\section{Coil inductance and the maximum load power}

The maximum load power of an electromagnetic harvester takes a compact form when the coil inductance $L$ is set to zero. This appendix restores $L$ and derives the resulting loss of power.

\subsection{Where the assumption enters}

A proof mass $m$ on a spring $k$ with viscous damping $c$ moves by $z$ relative to a base whose acceleration is $A\cos\omega t$, so $A$ is a peak value. The coil has resistance $R_c$, the load is a resistance $R_L$, and the transduction factor $G$ is constant. With the current $i$ counted positive when the electromotive force $G\dot z$ drives it,
\begin{equation}
m\ddot z+c\dot z+kz+Gi=-mA\cos\omega t ,
\label{eq:mech}
\end{equation}
\begin{equation}
L\frac{di}{dt}+(R_c+R_L)\,i=G\dot z .
\label{eq:coil}
\end{equation}
The assumption removes the first term of Eq.~(\ref{eq:coil}). It is dropped here, while the drive frequency stays at the mechanical resonance $\omega=\sqrt{k/m}$.

In the steady state, let $\hat v$ and $\hat\imath$ be the complex amplitudes of velocity and current for the time factor $e^{j\omega t}$. At this frequency the inertial and spring forces cancel, which leaves
\begin{equation}
c\hat v+G\hat\imath=-mA,\qquad
(R_c+R_L+jX)\,\hat\imath=G\hat v,\qquad X=\omega L .
\end{equation}
Elimination of $\hat v$ gives $\hat\imath$, and the mean load power $P=R_L|\hat\imath|^2/2$ becomes
\begin{equation}
P=\frac{(mA)^2G^2}{2c^2}\,
\frac{R_L}{(R_L+R_s)^2+X^2},\qquad
R_s=R_c+\frac{G^2}{c} .
\label{eq:power}
\end{equation}
For $X=0$ the maximum lies at $R_L=R_s$ and equals
\begin{equation}
P_0=\frac{(mA)^2}{8c}\,\frac{G^2}{G^2+cR_c} .
\label{eq:p0}
\end{equation}

\subsection{The correction}

With $X$ retained, the derivative of the load-dependent factor is
\begin{equation}
\frac{\partial}{\partial R_L}\,
\frac{R_L}{(R_L+R_s)^2+X^2}
=\frac{R_s^2+X^2-R_L^2}{\left[(R_L+R_s)^2+X^2\right]^2} .
\end{equation}
It changes from positive to negative at $R_L=\sqrt{R_s^2+X^2}$, which is therefore the best load. Inserting this load in Eq.~(\ref{eq:power}) and dividing by Eq.~(\ref{eq:p0}) gives
\begin{equation}
\frac{P_{\max}}{P_0}=\frac{2}{1+\sqrt{1+x^2}},\qquad
x=\frac{\omega L}{R_c+G^2/c} .
\label{eq:ratio}
\end{equation}
The fractional loss $\delta=1-P_{\max}/P_0$ is then
\begin{equation}
\delta=\frac{x^2}{\left(1+\sqrt{1+x^2}\right)^2}
=\frac{x^2}{4}+O(x^4) .
\label{eq:loss}
\end{equation}
The first correction is thus quadratic in the inductance. Since the denominator in Eq.~(\ref{eq:loss}) is at least 4, and since $R_s\ge R_c$,
\begin{equation}
\delta\le\frac{x^2}{4}\le\frac14\left(\frac{\omega L}{R_c}\right)^2 .
\label{eq:bound}
\end{equation}
The last bound contains neither $G$ nor $c$: the coil and the frequency suffice to evaluate it.

If the load is left at $R_s$, Eq.~(\ref{eq:power}) gives $P/P_0=1/(1+x^2/4)$. This has the same quadratic term as Eq.~(\ref{eq:ratio}). Readjusting the load recovers a fraction $x^4/16$ of $P_0$ to leading order, so it does not remove the first correction.

The fixed drive frequency is part of the result. With $R=R_c+R_L$, the coil returns the force amplitude $G^2\hat v/(R+jX)$ to the mass. Its component in phase with the displacement acts as an added stiffness
\begin{equation}
\Delta k=\frac{\omega G^2X}{R^2+X^2} ,
\end{equation}
which the condition $\omega=\sqrt{k/m}$ leaves uncompensated.

\subsection{Size for a gold microcoil}

Consider a model of an electroplated gold microcoil driven at 1~kHz. Its assumed parameters are $L=$ 2~$\mu$H, $R_c=$ 40~$\Omega$, $G=$ 0.02~V\,s/m and $c=$ 1.5~g/s. They give $\omega L=$ 0.0126~$\Omega$ and $R_s=$ 40.3~$\Omega$, hence $x=$ 312~ppm. From Eq.~(\ref{eq:loss}) the loss of maximum load power is
\[
\delta=\mbox{0.0243~ppm} ,
\]
and the bound that uses the coil alone is 0.0247~ppm.

Equation~(\ref{eq:loss}) can be inverted to find the inductance that produces a chosen loss:
\begin{equation}
L=\frac{R_s}{\omega}\,\frac{2\sqrt{\delta}}{1-\delta} .
\end{equation}
For a loss of 1 percent at the same frequency, with $R_c$, $G$ and $c$ unchanged, the model coil would need an inductance of 1.29~mH. This is 647 times the assumed value. For these parameters, setting $L=0$ therefore changes the maximum load power by less than one part per million.

The fractional loss $\delta$ of maximum load power is plotted against the coil inductance $L$ on logarithmic axes, with the drive frequency fixed at 1~kHz, $R_c=$ 40~$\Omega$, $G=$ 0.02~V\,s/m and $c=$ 1.5~g/s. From the model coil up to the inductance that costs 1 percent, the full result is nearly indistinguishable from the quadratic term $x^2/4$. At larger inductances it bends away below this term.

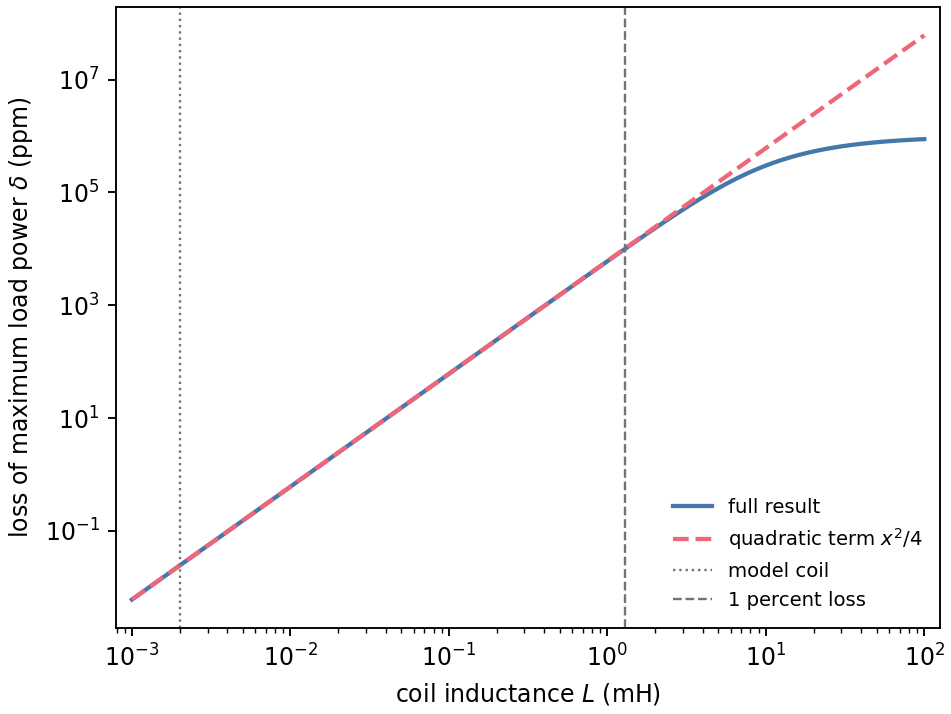

